Leading shell correction of a degenerate electron gas

1. Premises and conventions

• A point charge Ze moves uniformly with velocity v, non-relativistically, through a uniform electron gas at zero temperature. The gas has density n, a neutralising background and Fermi speed vF.
• The gas responds linearly, with the dielectric function ε(k,ω) of the random phase approximation. SI units; time factor exp(−iωt); ω stands for ω + i0.
• n is fixed and v/vF → ∞. O(v⁻⁴) refers to this limit.

Notation: ωp² = ne²/(ε₀m); q = ħk/(2m), a speed; u = component of an electron's velocity along k; ⟨…⟩ = average over the Fermi sphere.

The slice of the Fermi sphere at given u has area proportional to vF² − u². Hence the density of u is

p(u) = 3(vF² − u²)/(4vF³) for |u| < vF, and zero otherwise.

It gives ⟨u⟩ = 0 and ⟨u²⟩ = vF²/5. By isotropy the mean square electron speed is

B = 3⟨u²⟩ = (3/5)vF².

Claim: L = ln(2mv²/(ħωp)) − B/v² + O(v⁻⁴), with L defined in section 2.

2. Stopping number

The potential of the moving charge in the gas is

φ(r,t) = ∫ d³k/(2π)³ · Ze/(ε₀k² ε(k,k·v)) · exp(ik·(r − vt)).

The stopping force S is minus the component along v of the force −Ze∇φ at r = vt:

S = (Z²e²/(ε₀v)) ∫ d³k/(2π)³ · i(k·v)/(k² ε(k,k·v)).

Re(1/ε) is even in ω and Im(1/ε) is odd, so only the imaginary part survives the integration. Set ω = k·v, which gives d³k = 2πk² dk dω/(kv). Then

S = (Z²e²/(2π²ε₀v²)) ∫₀^∞ dk/k ∫₀^{kv} ω Im(−1/ε) dω.

Define the share Φ and the stopping number L:

Φ(k) = (2/(πωp²)) ∫₀^{kv} ω Im(−1/ε) dω,
L = ∫₀^∞ Φ(k) dk/k,
S = Z²e²ωp² L/(4πε₀v²).

The function 1/ε − 1 is a causal response and tends to ωp²/ω² at large ω. The Kramers–Kronig relation then gives the sum rule

∫₀^∞ ω Im(−1/ε) dω = πωp²/2.

In a passive gas Im(−1/ε) ≥ 0 for ω > 0. Therefore 0 ≤ Φ ≤ 1, and Φ = 1 when no absorption lies above ω = kv.

3. Dielectric function

An electron that takes up ±ħk changes its energy by ħk(±u + q). Summing over occupied states in the random phase approximation gives

ε = 1 − (ωp²/(2qk²)) ⟨1/(ω/k − u − q) − 1/(ω/k − u + q)⟩
  = 1 − (ωp²/k²) ⟨1/((ω/k − u)² − q²)⟩.  (A)

Pair absorption, where Im ε ≠ 0 at ω > 0, has its upper edge at ω = k(vF + q). Above this edge ε is real and rises with ω towards 1. A zero of ε there is a plasmon.

4. Splitting the k integral

Let k_b and k_t be the wave numbers with q = v − vF and q = v + vF:

k_b = 2m(v − vF)/ħ, k_t = 2m(v + vF)/ħ.

Take v > 2vF, so that q > vF for all k ≥ k_b.

No plasmon for k ≥ k_b. At the upper pair edge the average in (A) obeys

⟨1/((vF − u)(vF − u + 2q))⟩ ≤ ⟨1/(vF − u)⟩/(2q) = 3/(4vF q),

because ⟨1/(vF − u)⟩ = 3/(2vF). Hence ε > 0 at the edge, and at all higher ω, if

η(k) = 3ωp²/(4vF q k²) < 1.

η falls as k grows, and η(k_b) = O(v⁻³). So η(k_b) < 1 at sufficiently high speed, which is assumed from here on. Below the lower pair edge k(q − vF) one has |ω/k − u| < q, hence ε > 1 and no zero.

One crossing for k < k_b. Here the pair edge lies below ω = kv. By (A), ε(k,kv) = 0 means

1/ωp² = ⟨1/(k²((v − u)² − q²))⟩.

For each u the bracket is a convex function of k², since it is a sum of 1/k² and 1/((v − u)² − q²) with positive weights. The average is therefore convex too. It starts at +∞ for k → 0 and ends below 1/ωp² at k_b, because η(k_b) < 1. So there is one crossing, k_min.

The four ranges follow:

• k < k_min: ε(k,kv) < 0, so the plasmon lies above kv, and Φ contains pair absorption alone.
• k_min < k < k_b: ε(k,kv) > 0, so all absorption lies below kv, and Φ = 1.
• k_b < k < k_t: the line ω = kv cuts the pair range.
• k > k_t: all absorption lies above kv, and Φ = 0.

Thus

L = ln(k_b/k_min) + ∫₀^{k_min} Φ dk/k + ∫_{k_b}^{k_t} Φ dk/k.  (B)

5. Lower end

Expand the crossing condition in u/v. Since k_min = O(1/v), the term q²/v² is O(v⁻⁴):

k_min² = (ωp²/v²)(1 + 3⟨u²⟩/v² + O(v⁻⁴)),
ln k_min = ln(ωp/v) + B/(2v²) + O(v⁻⁴).

The pair term for k < k_min. Here the plasmon frequency ω_k exceeds kv, so (A) can be expanded in ku/ω:

ε = 1 − (ωp²/ω²)(1 + Bk²/ω² + O(k⁴)),
ω_k² = ωp² + Bk² + O(k⁴).

Near the zero, Im(−1/ε) = πδ(ω − ω_k)/(∂ε/∂ω). The plasmon's part of the sum rule is therefore

2ω_k/(ωp² ∂ε/∂ω) = (ω_k/ωp)⁴/(1 + 2Bk²/ω_k²) + O(k⁴) = 1 + O(k⁴),

because the terms ±2Bk²/ωp² cancel. Pairs hold the remainder, so Φ = O(k⁴), and the second term of (B) is O(k_min⁴) = O(v⁻⁴).

6. Upper end

For k_b < k < k_t write Im(−1/ε) = Im ε/|ε|². The averages ⟨1/(y − u + i0)⟩ are bounded for all real y, since p is continuous and piecewise smooth with bounded support. The prefactor ωp²/(2qk²) is O(v⁻³), so |ε|⁻² = 1 + O(v⁻³). The range has logarithmic width ln(k_t/k_b) = O(v⁻¹). Replacing |ε|² by 1 therefore changes L by O(v⁻⁴).

With q > vF and ω > 0, the first fraction in (A) alone has an imaginary part:

Im ε = (πωp²/(2qk²)) ⟨δ(ω/k − u − q)⟩.

Insert this into Φ, with θ the unit step:

Φ₀ = ⟨(1 + u/q) θ(v − u − q)⟩.

Since dk/k = dq/q, and with q_b = v − vF,

ln q_b + ∫ Φ₀ dq/q
= ln q_b + ⟨∫_{q_b}^{v−u} (1/q + u/q²) dq⟩
= ⟨ln(v − u)⟩ + ⟨u⟩/q_b − ⟨u/(v − u)⟩
= ⟨ln(v − u) − u/(v − u)⟩.

Odd powers of u average to zero. The logarithm contributes −⟨u²⟩/(2v²) and the fraction −⟨u²⟩/v²:

ln q_b + ∫ Φ₀ dq/q = ln v − 3⟨u²⟩/(2v²) + O(v⁻⁴) = ln v − B/(2v²) + O(v⁻⁴).

7. Result

Use ln k_b = ln q_b + ln(2m/ħ) in (B) and add the two ends:

L = ln(2mv/ħ) − B/(2v²) − ln(ωp/v) − B/(2v²) + O(v⁻⁴),

L = ln(2mv²/(ħωp)) − (3/5)(vF/v)² + O(v⁻⁴).

The second term is minus the mean square electron speed over v². Half of it comes from plasmon dispersion at small k, half from the velocity spread of the struck electrons at large k.

How fast does each end approach its half of the shell correction? Plotted against v/vF are the lower-end reduction ln(k_min v/ωp), with k_min from the full crossing condition, and the upper-end reduction ln v − ln q_b − ∫ Φ₀ dq/q, each multiplied by (v/vF)², for an assumed fixed density n = 8 × 10²² cm⁻³. Both fall towards the common limit 3/10 as the speed grows, and the upper end lies closer to it.

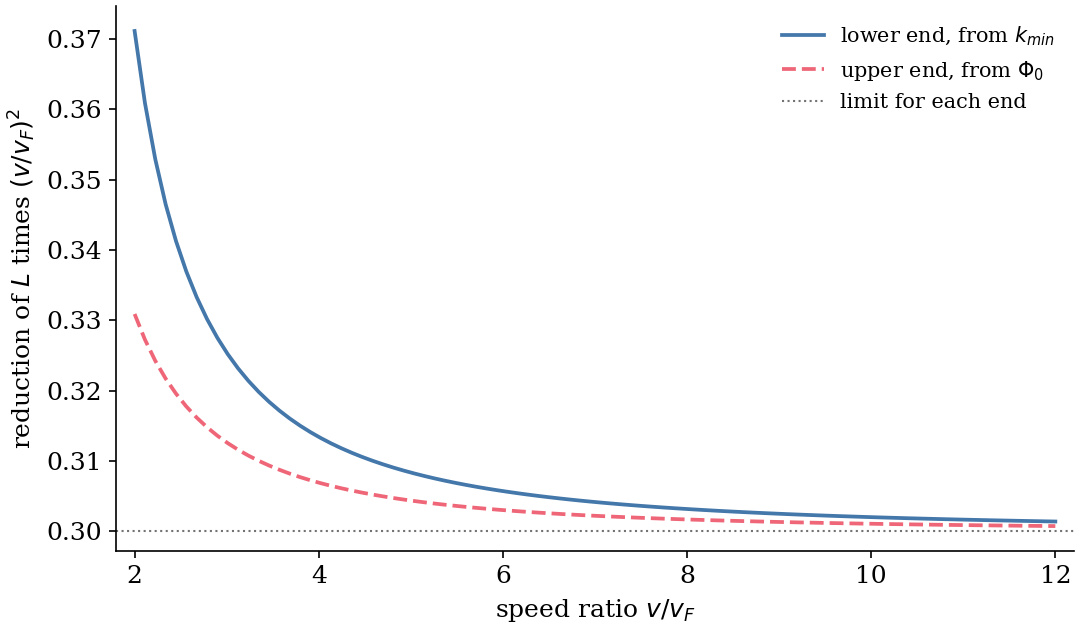

8. Illustration: deuterons in a model of copper conduction electrons

Deuterons (Z = 1, mass 2.0136 amu) have a kinetic energy of 1 MeV. The conduction electrons are modelled as a uniform gas with an assumed density n = 8 × 10²² cm⁻³. The results are those of this model and cover the conduction electrons alone.

With Ek the kinetic energy and M the deuteron mass:

v = √(2Ek/M) = 9.79 × 10⁶ m/s
vF = (ħ/m)(3π²n)^(1/3) = 1.54 × 10⁶ m/s
v/vF = 6.34
ħωp = 10.5 eV
2mv² = 1090 eV

The conditions of section 4 hold: v > 2vF, and η(k_b) = 7.4 × 10⁻⁴ < 1.

Logarithm: ln(2mv²/(ħωp)) = 4.6421
Shell correction: −(3/5)(vF/v)² = −0.0149
Stopping number: L = 4.6272
Stopping force: S = e²ωp²L/(4πε₀v²) = 17.7 eV/nm

The correction lowers the stopping force by 0.32 percent of its uncorrected value.

Check without the high-speed expansion. Evaluate (B) numerically with the full ε from (A), using

⟨1/(y − u)⟩ = (3/(4vF³)) [2y vF + (vF² − y²) ln|(y + vF)/(y − vF)|],

taken as a principal value for |y| < vF, with imaginary part −πp(y) for y + i0. This gives L = 4.6269. It differs from the two-term result by less than a twentieth of the shell correction.